Speed-independent die shift in compression moulding

CONVENTIONS
A flat carrier lies at rest. On it is a viscous tape layer of thickness δ and viscosity η_a, and on the tape sit thin dies. A compound of viscosity μ fills the gap h between the tape surface and a flat upper plate. The plate descends at speed V = −dh/dt > 0. The radius r is measured from the wafer centre, z is measured upward from the tape surface, and outward velocities and shifts are positive. Both liquids are Newtonian and incompressible with constant viscosities, inertia is neglected, and the gap is thin compared with the radius of the compound.

PROBLEM 1. How fast does the compound flow outward?
Find the radial velocity U, averaged over the gap, at radius r.

Student: Don't I need the pressure first?

Lecturer: Volume conservation is enough. Draw a cylinder of radius r through the compound. Its volume is πr²h, so the descending plate displaces πr²V per unit time. That liquid leaves through the side area 2πrh at mean velocity U.

Solution:
πr²V = 2πrh U
U = rV/(2h)

Student: So the viscosity has dropped out?

Lecturer: From the mean velocity, yes. The plate speed is prescribed, so viscosity sets the pressure needed to maintain it. It returns as soon as we ask for a stress.

PROBLEM 2. What shear stress does the compound exert on the lower surface?
Take the compound at rest on both surfaces, z = 0 and z = h.

Student: The lower surface carries dies that we want to move. How can the velocity there be zero?

Lecturer: It is a premise: the die speed is much smaller than U. Problem 5 turns it into a condition we can check.

Solution: In a thin gap the pressure p does not vary with z. Write G = −dp/dr for the outward pressure drop per unit length. The radial force balance is

μ d²v/dz² = −G

With v = 0 at both surfaces,

v = G z(h − z)/(2μ)

The average of z(h − z) over the gap is h²/6, so U = Gh²/(12μ), which gives G = 12μU/h². The stress on the lower surface is μ dv/dz at z = 0:

τ = Gh/2 = 6μU/h = 3μrV/h²

The same substitution for U gives G = 6μrV/h³, and therefore G = 2τ/h.

Student: Then τ is proportional to V. Doesn't that settle it in favour of slow pressing?

Lecturer: It settles the stress at a given gap. A shift is a velocity added up over time, and the time depends on V as well.

PROBLEM 3. How fast does a die slide on the tape?
Neglect forces on the die's side faces and the pressure gradient inside the tape. Let the tape keep its thickness δ.

Student: A die has a finite width, and τ grows with r. Which r do I use?

Lecturer: The radius of its centre. As a vector, the traction is (3μV/h²) times the position vector. The average of a position vector over the die area is the position of the die's centre, so the average traction is the traction there.

Solution: The tape is at rest on the carrier and moves with the die at its top. Its shear rate is w/δ, where w is the die speed, so it resists with stress η_a w/δ. Without inertia the two stresses balance:

η_a w/δ = τ
w = δτ/η_a = 3μδrV/(η_a h²)

Student: And when the plate stops?

Lecturer: Then V = 0, so τ = 0 and w = 0. A purely viscous tape stores no elastic energy, so the die stays where it is.

PROBLEM 4. How far has the die moved when the gap has closed from h₀ to h_f?
The compound covers the die throughout, and the shift u is much less than r.

Student: You haven't told me V as a function of time.

Lecturer: Try without it. Replace V dt by −dh.

Solution: Since u is much less than r, the radius can be held constant in the integral:

u = ∫ w dt = (3μrδ/η_a) ∫ V dt/h²

As time runs forward, h falls from h₀ to h_f. Reversing the limits absorbs the minus sign:

∫ V dt/h² = ∫ dh/h², taken from h_f to h₀, = 1/h_f − 1/h₀

The result is

u = (3μrδ/η_a)(1/h_f − 1/h₀)

Student: That looks like a trick of notation. Let me test it with a press that slows down, h = h₀ exp(−kt).

Lecturer: Then V = kh, and the time integral has the integrand k/h = (k/h₀) exp(kt). The closing time is T = ln(h₀/h_f)/k. The integral is

[exp(kT) − 1]/h₀ = (h₀/h_f − 1)/h₀ = 1/h_f − 1/h₀

The rate k has cancelled, and the answer is the one we had.

Student: What if the compound starts to cure during the stroke?

Lecturer: Then μ depends on time and cannot be taken outside the integral. The weight given to each gap depends on when the press reaches it, so the cancellation relies on our premise that μ and η_a, or at least their ratio, stay constant.

PROBLEM 5. How small must the neglected effects be?
(a) Let the lower surface move at speed w while the tape thickness stays δ. (b) Separately, let the compound's pressure gradient act on a die of thickness t_d and on the tape beneath it.

Student: Good. I was going to object to both.

Solution (a): Define the length b = μδ/η_a. If s is the velocity gradient dv/dz at z = 0, the surface speed is w = δμs/η_a = bs. The parabola with this speed and gradient at z = 0, and with v = 0 at z = h, is

v = s[b + z − (b + h)z²/h²]

Its average over the gap is U = s(h + 4b)/6. Hence

τ = μs = 6μU/(h + 4b)

This is the earlier stress divided by 1 + 4b/h. The resting-surface premise therefore requires 4b/h to be much less than 1, and the strictest test comes at h = h_f.

Solution (b): Take the pressure gradient of the undisturbed flow. Across a die of length L and width B, the pressure difference GL acts on a side area Bt_d. Divided by the die area LB, this adds Gt_d to the stress on the tape. Inside the tape, the same gradient gives η_a d²v/dy² = −G, where y is the height above the carrier. With v = 0 at y = 0 and stress τ + Gt_d at y = δ, the die speed is

w = [(τ + Gt_d)δ + Gδ²/2]/η_a

Insert G = 2τ/h:

w = (δτ/η_a)[1 + (2t_d + δ)/h]

So these two pressure contributions are small when 2t_d + δ is much less than h.

Student: Do they bring the press speed back?

Lecturer: No. Each correction multiplies w by a function of h alone. The speed is still V times a function of h, so V dt still becomes −dh.

PROBLEM 6. What if the compound starts as a central pool?
A pool touching both surfaces has radius a₀ at gap h₀. At gap h_f it just fills a disc of radius R. Find the shift of a die that the pool does not cover at first, and find the largest shift on the disc.

Student: Your formula says that u grows with r. Surely the outermost die is the worst?

Lecturer: That holds for dies covered from the start. An outer die feels no compound until the front arrives. Treat the die as small enough to be wetted at one instant, and use the thin-gap flow right up to the front.

Solution: The pool volume is constant. At gap h its radius a satisfies a²h = R²h_f, so a₀ = R√(h_f/h₀). The front reaches radius r when the gap is

h_w = h_f R²/r²

For r > a₀ this gap replaces h₀ in the result of Problem 4:

u = (3μδr/(η_a h_f))(1 − r²/R²)

The derivative with respect to r vanishes when 1 − 3r²/R² = 0, so r = R/√3. There,

u_max = 2μδR/(√3 η_a h_f)

This die must lie outside the initial pool or on its edge, which requires h₀ ≥ 3h_f. Inside the pool u rises linearly with r, and at a₀ the two expressions agree, so u_max is then the largest shift on the whole disc.

Student: And at the rim it is zero?

Lecturer: Yes. The front reaches r = R at the moment the plate stops, so no time is left for drag to act.

PROBLEM 7. Apply the result to a wafer.
A wafer of diameter 200 mm is moulded with a liquid compound of viscosity 50 Pa s. The dies sit on a thermal-release adhesive 20 micrometres thick. Model the adhesive as a Newtonian layer with an assumed viscosity of 10000 Pa s. The compound starts as a central pool, with an assumed initial gap of 4 mm and an assumed final gap of 1 mm, at which it just fills the wafer. The assumed die thickness is 20 micrometres. Find the shifts of dies centred at 40 mm and 90 mm, and the largest shift. Compare constant press speeds of 0.1 mm/s and 0.2 mm/s.

Student: First I check which dies are covered at the start.

Solution: The disc radius is R = 100 mm, and the initial pool radius is a₀ = 50 mm. The die at 40 mm is covered from the start, so Problem 4 applies directly:

u = (3μrδ/η_a)(1/h_f − 1/h₀) = 9 micrometres

The die at 90 mm is reached at a gap of 1.23 mm. With that gap in place of h₀,

u = 5.13 micrometres

Since h₀ exceeds 3h_f, the largest shift occurs at R/√3 = 57.7 mm:

u_max = 11.5 micrometres

Student: Now the press speeds. I still want to see where the faster press loses its disadvantage.

Lecturer: Follow the die at 40 mm.

At 0.1 mm/s:
closing time 30 s
final shear stress 600 Pa
mean die speed 0.300 micrometres per second

At 0.2 mm/s:
closing time 15 s
final shear stress 1200 Pa
mean die speed 0.600 micrometres per second

The faster press doubles the stress and the die speed at every gap, and it halves the time. The product of mean die speed and closing time is 9 micrometres in both cases.

The press at 0.2 mm/s brings the die to the same final shift as the press at 0.1 mm/s, but in half the time. The plot follows the shift of the die at 40 mm as the gap closes from 4 mm to 1 mm, with a compound viscosity of 50 Pa s and an adhesive of thickness 20 micrometres and viscosity 10000 Pa s. Each curve steepens as the gap narrows, then stays level once the plate has stopped.

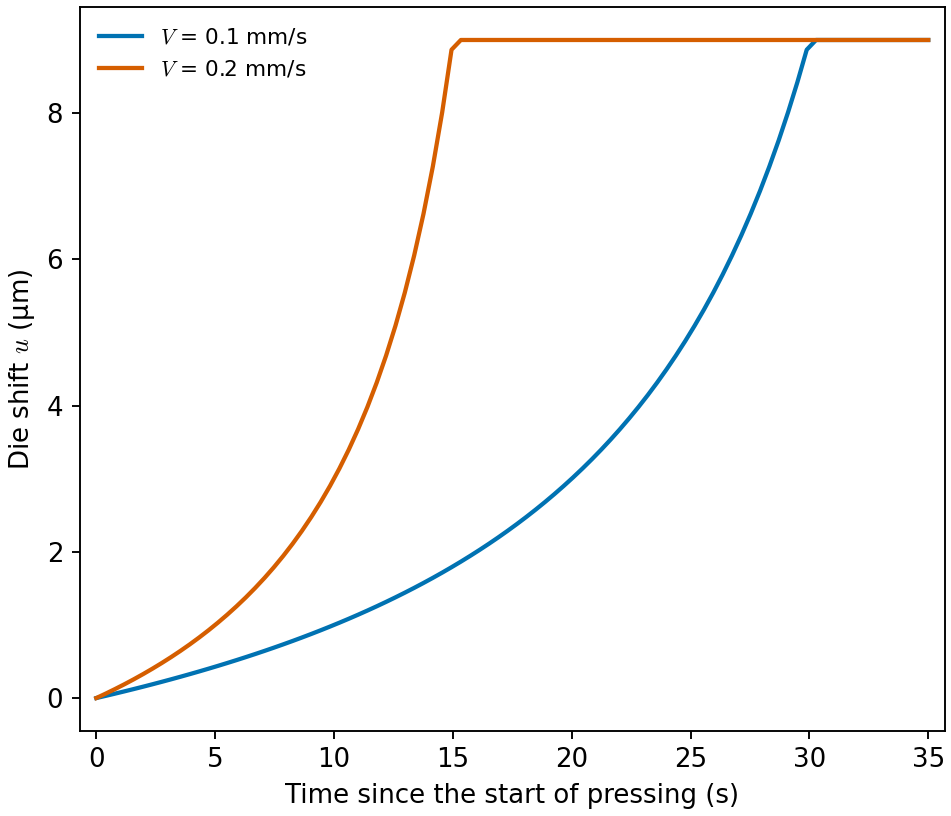

Student: And the premises?

Lecturer: Check them at the final gap, where the corrections from Problem 5 are largest:

4b/h_f = 4.00 × 10⁻⁴
(2t_d + δ)/h_f = 0.0600

The first is below one thousandth and the second below one tenth. The largest ratio u/r belongs to the dies covered from the start and equals 2.25 × 10⁻⁴, also below one thousandth, so holding r constant is consistent.

Student: Then if I want a smaller shift at the same wafer size and the same gaps, changing the constant press speed is no help?

Lecturer: Not within this model. The lever is μδ/η_a: a less viscous compound, a thinner adhesive or a more viscous adhesive. Halving that combination halves the shift of every die.